Stability limit of throttle-valve pressure control with gauge lag

A process chamber holds its pressure when a controller reads a gauge and changes the pumping speed through a throttle valve. The chamber stores gas, the gauge answers late and the integral part of the controller stores past error. These three memories make the loop a third-order system, and a third-order system can oscillate with growing amplitude. This section derives the largest integral gain that keeps the loop stable, and then the way this limit moves with pressure when the controller settings stay fixed.

1. Premises and conventions

(a) The chamber has fixed volume V and contains an ideal gas at one uniform, constant temperature. Gas enters at the constant throughput Q, measured in Pa m³/s and referred to that temperature. Reactions do not change the number of gas molecules.

(b) The pumping speed at the chamber is the volume of gas removed per unit time, measured at chamber pressure. It depends on the valve command alone and follows it without delay. A choked orifice meets the first part of this premise if the gas has constant specific heats, the upstream temperature is fixed and the discharge coefficient is constant: the mass flow is then proportional to the upstream pressure, the density is too, and their ratio depends on the opening alone.

(c) The gauge is a first-order lag with time constant Tg > 0.

(d) The controller has proportional and integral action. Its sign convention is that a reading above the set point raises the pumping speed. The valve stays inside its range of travel.

The set point is P. At steady state the pumping speed is S, and the inflow equals the outflow, so Q = SP. Deviations from this state are written as follows:

p = chamber pressure minus P
m = gauge reading minus P
u = pumping speed minus S
z = time integral of m, with its zero chosen so that z = 0 at steady state

The control law is

u = k₁m + k₂z, dz/dt = m,

with k₁ > 0 in m³/(s Pa) and k₂ > 0 in m³/(s² Pa).

2. Linearised equations

The number of molecules in the chamber is proportional to pressure times volume at constant temperature. Conservation of molecules therefore gives

V dp/dt = Q − (S + u)(P + p).

Expand the product and use Q = SP:

V dp/dt = −Sp − Pu − up.

The last term is of second order in the deviations. Linearisation drops it. Now define

T = V/S, Kp = k₁P/V, Ki = k₂P/V.

T is the time constant of the chamber at constant pumping speed. Kp has the unit 1/s and Ki the unit 1/s². Dividing by V and inserting the control law gives the first of three linear equations; the gauge and the integrator supply the others:

dp/dt = −p/T − Kp m − Ki z
dm/dt = (p − m)/Tg
dz/dt = m

The factor P in Kp and Ki comes from the term Pu. A given change of pumping speed removes gas at a rate proportional to the pressure at which that gas is pumped.

3. Characteristic equation

Seek solutions in which p, m and z all vary as exp(λt). The third equation gives m = λz. The second gives

p = (1 + λTg)m = (1 + λTg)λz.

Insert both into the first equation, written as (λ + 1/T)p + Kp m + Ki z = 0:

[(λ + 1/T)(1 + λTg)λ + Kp λ + Ki] z = 0.

If z were zero, m and p would vanish as well. A nonzero solution thus requires the bracket to vanish. Division by Tg gives

λ³ + a₂λ² + a₁λ + a₀ = 0,

a₂ = 1/T + 1/Tg
a₁ = (1/T + Kp)/Tg
a₀ = Ki/Tg

All three coefficients are positive for positive gains. The linear system is asymptotically stable if and only if every root λ has a negative real part.

4. Stability condition for the cubic

A real cubic has at least one real root. For λ ≥ 0 the left side of the characteristic equation is at least a₀ and hence positive, so no real root lies there. Call one real root −ρ, with ρ > 0, and factor the cubic:

λ³ + a₂λ² + a₁λ + a₀ = (λ + ρ)(λ² + bλ + c).

Comparison of coefficients gives

a₂ = ρ + b
a₁ = c + ρb
a₀ = ρc

The last line shows that c = a₀/ρ > 0. For a real quadratic λ² + bλ + c with c > 0, both roots have negative real parts if and only if b > 0. Indeed, if the roots are complex, their common real part is −b/2. If they are real, they have the same sign because their product c is positive, and their sum −b fixes that sign.

It remains to find the sign of b from the coefficients. Form

a₂a₁ − a₀ = (ρ + b)(c + ρb) − ρc
= bc + ρ²b + ρb²
= b(ρ² + c + ρb)
= b(ρ² + a₁).

The factor ρ² + a₁ is positive, so b has the sign of a₂a₁ − a₀. The system is stable if and only if a₂a₁ > a₀. This is the Routh–Hurwitz condition for a cubic with positive coefficients.

Insert the coefficients and multiply by Tg:

Ki < (1/T + 1/Tg)(1/T + Kp).

This is the stability limit for positive gains.

For the nonlinear equation of Section 2, Lyapunov's linearisation theorem applies because the right-hand sides are polynomials in p, m and z. If the inequality holds, sufficiently small deviations die out. If Ki exceeds the limit, b < 0 and the steady state is unstable. At equality the linear equations alone do not decide the stability of the nonlinear loop.

5. Oscillation at the limit

At equality b = 0, and the quadratic factor becomes λ² + c with c = a₁. Its roots are λ = ±iω₀, where

ω₀ = √[(1/T + Kp)/Tg].

The linear loop then has an undamped oscillation at angular frequency ω₀. Direct substitution confirms this. With λ = iω, the imaginary part of the cubic is ω(a₁ − ω²), and the real part is a₀ − a₂ω². Both vanish for ω² = a₁ and a₀ = a₂a₁.

The limit has a simple reading in terms of decay rates. The sum of the three roots is −a₂ = −(1/T + 1/Tg), whatever the gains. The controller can redistribute this total damping among the roots but cannot add to it. Since b = a₂ − ρ, stability is lost when the decay rate ρ of the real root takes up the whole sum.

The formula also shows the effect of each parameter. Raising Kp by one unit raises the permitted Ki by 1/T + 1/Tg. Raising Tg at fixed T and Kp lowers the permitted Ki. As Tg tends to zero the limit grows without bound.

6. Fixed controller settings at different pressures

The settings k₁ and k₂ belong to the controller, whereas Kp and Ki contain the pressure. To see what this does to the loop, open it at the controller output. Apart from the minus sign of the feedback, its transfer function is

L(λ) = (Kp + Ki/λ)/[(λ + 1/T)(1 + λTg)].

The characteristic equation is 1 + L = 0. At angular frequency ω,

|L(iω)|² = (Kp² + Ki²/ω²)/[(ω² + 1/T²)(1 + ω²Tg²)].

The numerator decreases with ω and the denominator increases. The magnitude therefore falls steadily from infinity at ω → 0 to zero at ω → ∞, and it equals 1 at a single crossover frequency ωx. This frequency serves here as the measure of loop speed.

Let P rise at fixed k₁, k₂, V and Tg. Both Kp and Ki rise in proportion to P. If S is held fixed, the denominator does not change. If Q is held fixed, 1/T = Q/(PV) falls, and the denominator falls too. In both cases |L| rises at every frequency, so ωx moves up. In this sense fixed settings make the loop faster at higher pressure. A higher crossover frequency does not imply faster settling: at the stability limit the oscillation does not decay at all.

The stability limit separates the two cases.

Fixed pumping speed. Write α = 1/T + 1/Tg, which is now constant. The condition k₂P/V < α(S/V + k₁P/V) rearranges to

P(k₂ − αk₁) < αS.

If k₂ ≤ αk₁, the left side is not positive and the loop is stable at every pressure. If k₂ > αk₁, it is stable for P < αS/(k₂ − αk₁).

Fixed throughput. Put 1/T = Q/(PV) into the stability limit and divide by P/V:

k₂ < [Q/(PV) + 1/Tg][Q/P² + k₁].

Both brackets are positive and decrease as P rises. Their product falls from infinity at P → 0 towards k₁/Tg at P → ∞, without reaching it. Two outcomes follow. If k₂ ≤ k₁/Tg, the loop is stable at every pressure. If k₂ > k₁/Tg, there is one pressure P* at which the two sides are equal; the loop is stable below P* and unstable above it.

The condition k₂ ≤ k₁/Tg says that the ratio k₁/k₂, the integral time of the controller, is at least as long as the gauge lag. It contains neither the volume nor the throughput.

7. Numerical illustration: hydrogen epitaxy

Consider a model epitaxy chamber that satisfies the premises of Section 1, with hydrogen at a set point of 10000 Pa. The assumed volume is 0.02 m³, the assumed throughput 50 Pa m³/s and the assumed gauge lag 0.2 s. The assumed controller settings are k₁ = 2 × 10⁻⁶ m³/(s Pa) and k₂ = 1.2 × 10⁻⁵ m³/(s² Pa). All results below are those of this model. Hydrogen enters the calculation through its throughput alone.

The steady pumping speed is S = Q/P = 0.00500 m³/s, and the chamber time constant is T = V/S = 4 s. The scaled gains are

Kp = k₁P/V = 1 1/s
Ki = k₂P/V = 6 1/s²

The stability limit is

(1/T + 1/Tg)(1/T + Kp) = 6.56 1/s².

Ki lies below it, so the loop is stable. The margin can be expressed as a decay rate. The real root of the cubic has ρ = 5.165 1/s, and b = a₂ − ρ gives the remaining pair of roots the decay rate b/2 = 0.0427 1/s. An oscillation of the pressure thus takes 23.4 s to shrink by a factor e.

Now raise the set point at the same throughput and with the same controller settings. Here k₁/Tg = 1.00 × 10⁻⁵ m³/(s² Pa), which is smaller than k₂, so a limiting pressure exists. Solving the equality in Section 6 gives

P* = 1.27 × 10⁴ Pa.

The crossover frequency rises from 2.41 rad/s at the original set point to 2.71 rad/s at P*. The latter equals ω₀, as it must, because L(iω₀) = −1 at the limit.

At a set point of 15000 Pa, the scaled integral gain has become 9 1/s², while the limit is 8.61 1/s². The loop is unstable, and a small oscillation grows at the rate 0.0273 1/s. Lowering k₂ to k₁/Tg, with k₁ unchanged, makes the model loop stable at both set points and, by the result for fixed throughput, at every other pressure for which the premises hold.

The integral gain k₂ at the stability limit is plotted against the set point P, with Q = 50 Pa m³/s, V = 0.02 m³, Tg = 0.2 s and k₁ = 2 × 10⁻⁶ m³/(s Pa) held fixed; the loop is stable for settings below the curve. The curve falls through the chosen setting k₂ = 1.2 × 10⁻⁵ m³/(s² Pa) at P* and stays above this setting only at lower pressures. It approaches the level k₁/Tg from above, so a setting at that level remains on the stable side throughout.

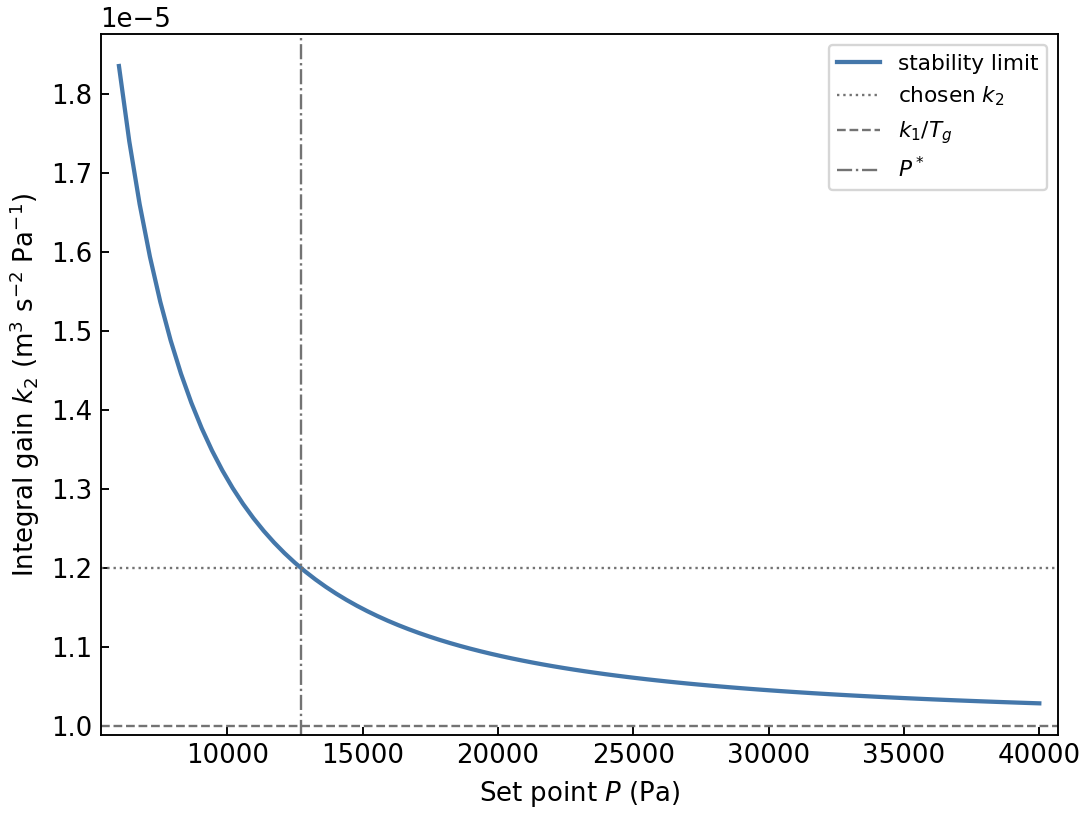

